# Reduced moments of inertia and the Kilpatrick–Pitzer factorisation

When one part of a free molecule turns against the rest, the rest recoils so that the total angular momentum is conserved. Internal and overall rotation are therefore coupled in the kinetic energy. We derive the effective inertia of the internal motion and the conditions under which the classical partition function splits into a rigid-rotor factor and a torsional factor.

## Premises

1. The molecule consists of point nuclei of masses $m_i$ moving on one non-degenerate electronic surface. It belongs to an ideal gas at temperature $T$, with no external field.
2. Bond lengths and bond angles are fixed. The shape is specified by $n$ torsional angles $\boldsymbol\tau=(\tau_1,\dots,\tau_n)$, each running from $0$ to $2\pi$. The potential energy is $V(\boldsymbol\tau)$, with its minimum taken as zero.
3. Every non-zero combination of overall and torsional angular velocities moves at least one nucleus. In particular, the molecule is not linear.
4. Overall rotation and torsion obey classical statistical mechanics. Identical nuclei are accounted for by a symmetry number $\sigma$, and nuclear-spin degeneracy is omitted.

A fifth premise, on the symmetry of the rotating groups, is introduced where it is needed. We write $\beta=1/k_BT$; the superscript $\mathsf T$ denotes a transpose and $\mathbf 1$ a unit matrix.

## The kinetic matrix

Attach axes to the molecule with their origin at the centre of mass, and let $\mathbf r_i(\boldsymbol\tau)$ be the nuclear positions in these axes. Since $\sum_i m_i\mathbf r_i=0$ at all times, the kinetic energy has no cross term between translation and the remaining motions. Translation contributes a separate factor to the partition function and is set aside.

If the axes turn with angular velocity $\boldsymbol\omega$, the velocity of nucleus $i$ relative to the centre of mass, resolved along these axes, is

$$
\mathbf v_i=\boldsymbol\omega\times\mathbf r_i+\sum_{k=1}^{n}\frac{\partial\mathbf r_i}{\partial\tau_k}\,\dot\tau_k .
$$

Insert this in $2E_{\rm kin}=\sum_i m_i v_i^2$. The identities $|\boldsymbol\omega\times\mathbf r|^2=\omega^2r^2-(\boldsymbol\omega\cdot\mathbf r)^2$ and $(\boldsymbol\omega\times\mathbf r)\cdot\mathbf w=\boldsymbol\omega\cdot(\mathbf r\times\mathbf w)$ give

$$
2E_{\rm kin}=\boldsymbol\omega^{\mathsf T}\mathbf I\,\boldsymbol\omega+2\,\boldsymbol\omega^{\mathsf T}\mathbf X\,\dot{\boldsymbol\tau}+\dot{\boldsymbol\tau}^{\mathsf T}\mathbf Y\,\dot{\boldsymbol\tau}. \tag{1}
$$

The $3\times3$ inertia tensor $\mathbf I$, the columns $\mathbf X_k$ of the $3\times n$ coupling matrix and the elements of the $n\times n$ matrix $\mathbf Y$ are

$$
\mathbf I=\sum_i m_i\left(r_i^2\,\mathbf 1-\mathbf r_i\mathbf r_i^{\mathsf T}\right),\qquad
\mathbf X_k=\sum_i m_i\,\mathbf r_i\times\frac{\partial\mathbf r_i}{\partial\tau_k},\qquad
Y_{kl}=\sum_i m_i\,\frac{\partial\mathbf r_i}{\partial\tau_k}\cdot\frac{\partial\mathbf r_i}{\partial\tau_l}. \tag{2}
$$

Equation (1) is a quadratic form in the $3+n$ velocities $(\boldsymbol\omega,\dot{\boldsymbol\tau})$, with the kinetic matrix

$$
\mathbf K=\begin{pmatrix}\mathbf I&\mathbf X\\ \mathbf X^{\mathsf T}&\mathbf Y\end{pmatrix}.
$$

By premise 3, $\mathbf K$ is positive definite. So is its block $\mathbf I$, which therefore has an inverse and positive eigenvalues $I_A$, $I_B$, $I_C$, the principal moments of the whole molecule.

## Eliminating overall rotation

The total angular momentum about the centre of mass follows from the same velocities:

$$
\mathbf J=\sum_i m_i\,\mathbf r_i\times\mathbf v_i=\mathbf I\,\boldsymbol\omega+\mathbf X\,\dot{\boldsymbol\tau}.
$$

The expression $\mathbf J^{\mathsf T}\mathbf I^{-1}\mathbf J$ reproduces the first two terms of Eq. (1), with the surplus $\dot{\boldsymbol\tau}^{\mathsf T}\mathbf X^{\mathsf T}\mathbf I^{-1}\mathbf X\dot{\boldsymbol\tau}$. Subtracting the surplus completes the square:

$$
2E_{\rm kin}=\mathbf J^{\mathsf T}\mathbf I^{-1}\mathbf J+\dot{\boldsymbol\tau}^{\mathsf T}\mathbf D\,\dot{\boldsymbol\tau},\qquad
\mathbf D=\mathbf Y-\mathbf X^{\mathsf T}\mathbf I^{-1}\mathbf X. \tag{3}
$$

The matrix $\mathbf D$ is the Schur complement of $\mathbf I$ in $\mathbf K$. In matrix form, Eq. (3) reads

$$
\mathbf K=
\begin{pmatrix}\mathbf 1&0\\ \mathbf X^{\mathsf T}\mathbf I^{-1}&\mathbf 1\end{pmatrix}
\begin{pmatrix}\mathbf I&0\\ 0&\mathbf D\end{pmatrix}
\begin{pmatrix}\mathbf 1&\mathbf I^{-1}\mathbf X\\ 0&\mathbf 1\end{pmatrix}.
$$

The outer factors are triangular with ones on the diagonal, so their determinants equal one. Hence

$$
\boxed{\det\mathbf K=I_AI_BI_C\,\det\mathbf D.} \tag{4}
$$

Equation (3) gives $\mathbf D$ its meaning. At fixed $\dot{\boldsymbol\tau}$, the kinetic energy is least when $\mathbf J=0$, that is, when the axes recoil with $\boldsymbol\omega=-\mathbf I^{-1}\mathbf X\dot{\boldsymbol\tau}$. The minimum is $\tfrac12\dot{\boldsymbol\tau}^{\mathsf T}\mathbf D\dot{\boldsymbol\tau}$. Thus $\mathbf D$ is the inertia matrix for torsion at zero total angular momentum, and it is positive definite by premise 3.

This minimum property also shows that $\mathbf D$ does not depend on how the axes are attached. Another set of axes, related to the first by a $\boldsymbol\tau$-dependent rotation, has an angular velocity that differs from $\boldsymbol\omega$ by a term linear in $\dot{\boldsymbol\tau}$. At fixed $\dot{\boldsymbol\tau}$, varying either angular velocity runs through the same set of physical motions, so the minimum is the same. The principal moments are likewise unchanged by a rotation of axes.

The momenta conjugate to the torsional angles are $\mathbf p=\mathbf X^{\mathsf T}\boldsymbol\omega+\mathbf Y\dot{\boldsymbol\tau}$. Substituting $\boldsymbol\omega=\mathbf I^{-1}(\mathbf J-\mathbf X\dot{\boldsymbol\tau})$ gives $\mathbf p=\mathbf X^{\mathsf T}\mathbf I^{-1}\mathbf J+\mathbf D\dot{\boldsymbol\tau}$, and the Hamiltonian is

$$
H=\tfrac12\mathbf J^{\mathsf T}\mathbf I^{-1}\mathbf J+\tfrac12\left(\mathbf p-\mathbf X^{\mathsf T}\mathbf I^{-1}\mathbf J\right)^{\mathsf T}\mathbf D^{-1}\left(\mathbf p-\mathbf X^{\mathsf T}\mathbf I^{-1}\mathbf J\right)+V. \tag{5}
$$

The coupling survives in $H$ as a $\mathbf J$-dependent shift of the torsional momenta.

## The phase-space integral

The partition function is an integral over coordinates and their conjugate momenta. Describe the orientation by Euler angles $(\phi,\theta,\chi)$ in the $zyz$ convention, with $0\le\theta\le\pi$ and the other two between $0$ and $2\pi$. The components of $\boldsymbol\omega$ along the molecular axes are

$$
\boldsymbol\omega=\mathbf W\begin{pmatrix}\dot\phi\\ \dot\theta\\ \dot\chi\end{pmatrix},\qquad
\mathbf W=\begin{pmatrix}-\sin\theta\cos\chi&\sin\chi&0\\ \sin\theta\sin\chi&\cos\chi&0\\ \cos\theta&0&1\end{pmatrix},\qquad
\det\mathbf W=-\sin\theta .
$$

In the coordinates $\mathbf Q=(\phi,\theta,\chi,\boldsymbol\tau)$ the kinetic energy is $\tfrac12\dot{\mathbf Q}^{\mathsf T}\mathbf G\dot{\mathbf Q}$, where

$$
\mathbf G=\begin{pmatrix}\mathbf W^{\mathsf T}&0\\0&\mathbf 1\end{pmatrix}\mathbf K\begin{pmatrix}\mathbf W&0\\0&\mathbf 1\end{pmatrix},\qquad
\det\mathbf G=\sin^2\theta\,\det\mathbf K .
$$

The conjugate momenta are $\mathbf P=\mathbf G\dot{\mathbf Q}$, so $H=\tfrac12\mathbf P^{\mathsf T}\mathbf G^{-1}\mathbf P+V$. By premise 4,

$$
q=\frac{1}{\sigma h^{3+n}}\int d\mathbf Q\int d\mathbf P\;e^{-\beta H},
$$

where $\sigma$ counts the points of the coordinate domain that represent one generic configuration, up to a permutation of identical nuclei.

At fixed $\mathbf Q$, an orthogonal transformation of the momenta, which has unit Jacobian, diagonalises $\mathbf G$. Each eigenvalue $\gamma$ contributes a Gaussian integral,

$$
\int_{-\infty}^{\infty}e^{-\beta P^2/2\gamma}\,dP=\sqrt{2\pi\gamma k_BT},
$$

and their product is $(2\pi k_BT)^{(3+n)/2}\sqrt{\det\mathbf G}$. Neither $\mathbf K$ nor $V$ depends on the orientation, so the Euler angles give $\int\sin\theta\,d\phi\,d\theta\,d\chi=8\pi^2$. With Eq. (4),

$$
q=\frac{8\pi^2}{\sigma}\left(\frac{2\pi k_BT}{h^2}\right)^{(3+n)/2}\int\sqrt{I_AI_BI_C\,\det\mathbf D}\;e^{-\beta V}\,d^n\tau . \tag{6}
$$

Equation (6) rests on premises 1–4 and holds for rotating groups of any shape. The square root stands under the integral because the principal moments and $\mathbf D$ may depend on $\boldsymbol\tau$.

## Symmetric tops on a rigid frame

We now add the remaining premise.

5. The molecule is a rigid frame carrying $n$ rigid tops, no two of which share a nucleus. Top $k$ turns about an axis fixed in the frame, with unit vector $\mathbf e_k$, and this is a $\sigma_k$-fold symmetry axis of the top with $\sigma_k\ge3$. The angle $\tau_k$ is measured relative to the frame, in the right-handed sense about $\mathbf e_k$.

The centre of mass $\mathbf s_k$ of a top is unchanged by a rotation through $2\pi/\sigma_k$, so it lies on the axis. The inertia tensor $\boldsymbol\Theta_k$ of the top about $\mathbf s_k$ is also unchanged. Under this rotation its mixed axial–transverse components turn through $2\pi/\sigma_k$, and the two components of its traceless transverse part turn through $4\pi/\sigma_k$. For $\sigma_k\ge3$ neither angle is a multiple of $2\pi$, so both parts vanish:

$$
\boldsymbol\Theta_k=I_k\,\mathbf e_k\mathbf e_k^{\mathsf T}+I_k^{\perp}\left(\mathbf 1-\mathbf e_k\mathbf e_k^{\mathsf T}\right). \tag{7}
$$

Here $I_k$ is the moment of the top about its own axis and $I_k^\perp$ its transverse moment. Turning the top through any angle changes neither $\mathbf s_k$ nor $\boldsymbol\Theta_k$. The molecular centre of mass therefore stays fixed in the frame and, by the parallel-axis theorem, $\mathbf I$ is independent of $\boldsymbol\tau$. We can take the principal axes of the whole molecule as axes fixed in the frame.

For a nucleus of top $k$, write $\mathbf r_i=\mathbf s_k+\boldsymbol\rho_i$, so that $\sum_{i\in k}m_i\boldsymbol\rho_i=0$. Then $\partial\mathbf r_i/\partial\tau_k=\mathbf e_k\times\boldsymbol\rho_i$, while this derivative is zero for nuclei outside the top. Equation (2) becomes

$$
\mathbf X_k=\mathbf s_k\times\Big(\mathbf e_k\times\sum_{i\in k}m_i\boldsymbol\rho_i\Big)+\sum_{i\in k}m_i\,\boldsymbol\rho_i\times(\mathbf e_k\times\boldsymbol\rho_i)=\boldsymbol\Theta_k\mathbf e_k=I_k\mathbf e_k ,
$$

$$
Y_{kl}=\delta_{kl}\sum_{i\in k}m_i\,|\mathbf e_k\times\boldsymbol\rho_i|^2=I_k\,\delta_{kl}.
$$

Let $\lambda_{kg}$ be the direction cosine of $\mathbf e_k$ with the principal axis $g=A,B,C$. Since $\mathbf I^{-1}$ is diagonal in these axes, Eq. (3) gives

$$
\boxed{D_{kl}=I_k\,\delta_{kl}-I_kI_l\sum_{g}\frac{\lambda_{kg}\lambda_{lg}}{I_g}.} \tag{8}
$$

This matrix is constant. Its off-diagonal elements couple different tops through the recoil of the molecule, whatever the potential.

**One top.** For a single top of axial moment $I_t$ and direction cosines $\lambda_g$, the matrix $\mathbf D$ is one number, the reduced moment of inertia:

$$
\boxed{I_{\rm red}=I_t\left(1-I_t\sum_g\frac{\lambda_g^2}{I_g}\right).} \tag{9}
$$

The $I_g$ are the moments of the whole molecule, top included. The sum is positive and $\mathbf D$ is positive definite, so $0<I_{\rm red}<I_t$. With several tops, $D_{kk}$ is the reduced moment of top $k$ when the others are locked to the frame.

**Two coaxial tops.** Let the whole molecule consist of two symmetric tops on a common axis, with axial moments $I_1$ and $I_2$, and regard the first as the frame. Both centres of mass lie on the axis. By Eq. (7) it is a principal axis, with moment $I_1+I_2$, direction cosine one and the other two cosines zero. Equation (9) gives

$$
I_{\rm red}=I_2\left(1-\frac{I_2}{I_1+I_2}\right)=\frac{I_1I_2}{I_1+I_2}. \tag{10}
$$

The result is symmetric in the two parts, as the independence of $\mathbf D$ from the choice of axes requires.

## The factorisation

Under premise 5 the square root in Eq. (6) is constant and leaves the integral. Each top repeats its configuration $\sigma_k$ times in a full turn, so $\sigma=\sigma_{\rm ext}\prod_k\sigma_k$. Here $\sigma_{\rm ext}$ counts the overall rotations, including the identity, that carry a generic configuration of the molecule into itself, up to turns of the tops about their axes and a permutation of identical nuclei. The count includes any such rotation that exchanges the frame with an identical top. Distributing the constants, with $h=2\pi\hbar$, yields the Kilpatrick–Pitzer factorisation:

$$
\boxed{q=q_{\rm rot}\,q_{\rm free}\,f,} \tag{11}
$$

$$
q_{\rm rot}=\frac{\sqrt\pi}{\sigma_{\rm ext}}\left(\frac{2k_BT}{\hbar^2}\right)^{3/2}\sqrt{I_AI_BI_C},\qquad
q_{\rm free}=\left(\frac{2\pi k_BT}{\hbar^2}\right)^{n/2}\frac{\sqrt{\det\mathbf D}}{\prod_k\sigma_k},\qquad
f=\int\frac{d^n\tau}{(2\pi)^n}\,e^{-\beta V}.
$$

The first factor is the partition function of a rigid rotor, the second that of $n$ free internal rotations, and the third describes their hindrance. The coupling in Eq. (5) does not prevent the product form, because a shift of the momenta leaves an integral over all momenta unchanged.

For the potential $V=\sum_k\tfrac12V_k(1-\cos\sigma_k\tau_k)$, with barrier heights $V_k$, the last integral splits into one factor for each top. The modified Bessel function $\mathcal I_0(u)=(2\pi)^{-1}\int_0^{2\pi}e^{u\cos x}dx$ then gives

$$
f=\prod_k e^{-u_k}\,\mathcal I_0(u_k),\qquad u_k=\frac{V_k}{2k_BT}. \tag{12}
$$

Hadamard's inequality for positive definite matrices, together with $D_{kk}<I_k$, gives

$$
\det\mathbf D\le\prod_kD_{kk}<\prod_kI_k .
$$

Using the bare moments $I_k$ therefore overestimates $q$. So does using the one-top reduced moments, unless $\mathbf D$ is diagonal. Replacing $\det\mathbf D$ by another constant $\Delta$ multiplies $q$ by a factor independent of temperature. The molar energy $RT^2\,\partial\ln q/\partial T$ and the heat capacity are unaffected, while the molar entropy $R\,\partial(T\ln q)/\partial T$ changes by

$$
\delta S=\frac R2\ln\frac{\Delta}{\det\mathbf D}. \tag{13}
$$

## Numerical illustration: two methyl tops

Take a model of the process gas dimethylsilane, $(\mathrm{CH_3})_2\mathrm{SiH_2}$, with $\mathrm{SiH_2}$ as the frame. We assume tetrahedral bond angles, of cosine $-1/3$, and the round bond lengths $a$ = 1.9 Å for Si–C, $b$ = 1.1 Å for C–H and $d$ = 1.5 Å for Si–H. Each methyl group has a threefold cosine potential with an assumed barrier of 70 meV. The masses of Si, C and H are taken as 28, 12 and 1 amu, and the temperature as 600 K. All results below belong to this model.

Place Si at the origin, with $z$ along the bisector of the C–Si–C angle. The top axes are $\mathbf e_{1,2}=(\pm\sqrt{2/3},\,0,\,\sqrt{1/3})$, and the frame hydrogens lie at $d\,(0,\,\pm\sqrt{2/3},\,-\sqrt{1/3})$.

The hydrogens of a methyl group lie on a circle of radius $2\sqrt2\,b/3$, whose centre is $b/3$ beyond the carbon. The group has mass $M_t=m_{\rm C}+3m_{\rm H}$, and its centre of mass is at a distance $s=a+m_{\rm H}b/M_t$ from Si. Its axial moment $I_t$ and its moment $I'$ about a transverse axis through Si are

$$
I_t=\tfrac83m_{\rm H}b^2,\qquad I'=\tfrac12I_t+\frac{m_{\rm C}m_{\rm H}b^2}{3M_t}+M_ts^2 .
$$

The molecule has mass $M=m_{\rm Si}+2m_{\rm H}+2M_t$, and its centre of mass lies on the $z$ axis at $z_c=2(M_ts-m_{\rm H}d)/(\sqrt3\,M)$. The products of inertia cancel in pairs, so the principal axes are parallel to $x$, $y$ and $z$. Adding the contributions about Si and shifting to the centre of mass gives

$$
\begin{aligned}
I_x&=\tfrac23I'+\tfrac43I_t+2m_{\rm H}d^2-Mz_c^2,\\
I_y&=2I'+\tfrac23m_{\rm H}d^2-Mz_c^2,\\
I_z&=\tfrac43I'+\tfrac23I_t+\tfrac43m_{\rm H}d^2 .
\end{aligned}
$$

Equation (8) becomes

$$
D_{11}=D_{22}=I_t-I_t^2\left(\frac{2}{3I_x}+\frac{1}{3I_z}\right),\qquad
D_{12}=I_t^2\left(\frac{2}{3I_x}-\frac{1}{3I_z}\right).
$$

The eigenvalues $D_\pm=D_{11}\pm D_{12}$ belong to the coordinates $(\tau_1\pm\tau_2)/\sqrt2$:

$$
D_+=I_t\left(1-\frac{2I_t}{3I_z}\right),\qquad D_-=I_t\left(1-\frac{4I_t}{3I_x}\right),\qquad\det\mathbf D=D_+D_- .
$$

| Quantity | Value in amu Å² |
|---|---|
| $I_x$ | 31.49 |
| $I_y$ | 104.65 |
| $I_z$ | 85.61 |
| $I_t$ | 3.227 |
| $D_{11}$ | 2.966 |
| $D_{12}$ | 0.180 |
| $D_+$ | 3.146 |
| $D_-$ | 2.786 |

When the tops turn at equal speeds in the same sense, the frame recoils about $\mathbf e_1+\mathbf e_2$, which is along $z$. When they turn at equal speeds in opposite senses, it recoils about $\mathbf e_1-\mathbf e_2$, which is along $x$. The top axes have the larger projection on $x$, and $I_x<I_z$, so $D_-$ is the more strongly reduced moment.

The Si–C bond length $a$ is varied in the figure, which shows $D_+$, $D_-$ and the one-top moment $D_{11}$ midway between them, with the masses, the bond angles, $b$ = 1.1 Å and $d$ = 1.5 Å held fixed. A longer bond increases $I_x$ and $I_z$, so the frame recoils less and all three moments rise towards the bare value $I_t$ = 3.227 amu Å². The splitting $D_+-D_-=2D_{12}$, which is 0.36 amu Å² at the model value $a$ = 1.9 Å, shrinks as the recoil weakens.

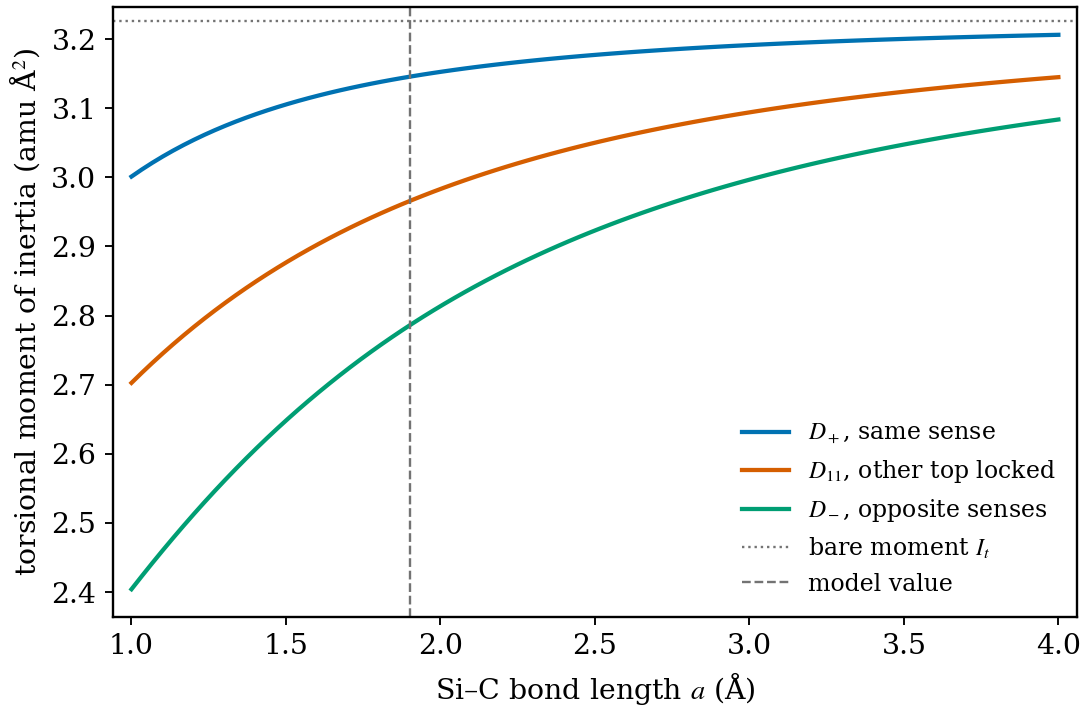

The twofold rotation about $z$ gives $\sigma_{\rm ext}=2$, and $\sigma_1=\sigma_2=3$, so $\sigma=18$. Equations (11) and (12), with $u_1=u_2$ = 0.677, give $q_{\rm rot}$ = 5.79 × 10⁴, $q_{\rm free}$ = 25.6 and $f$ = 0.323. Their product is $q$ = 4.78 × 10⁵.

Using the bare moments, $\Delta=I_t^2$, would raise $q$ by 9.0 % and, by Eq. (13), the molar entropy by 0.086 $R$. Using the one-top reduced moments, $\Delta=D_{11}^2$, would raise $q$ by 0.18 % and the entropy by 0.0018 $R$. In this model the one-top reduction of Eq. (9) thus accounts for 98 % of the recoil correction to the entropy, and the kinetic coupling $D_{12}$ between the tops supplies the rest.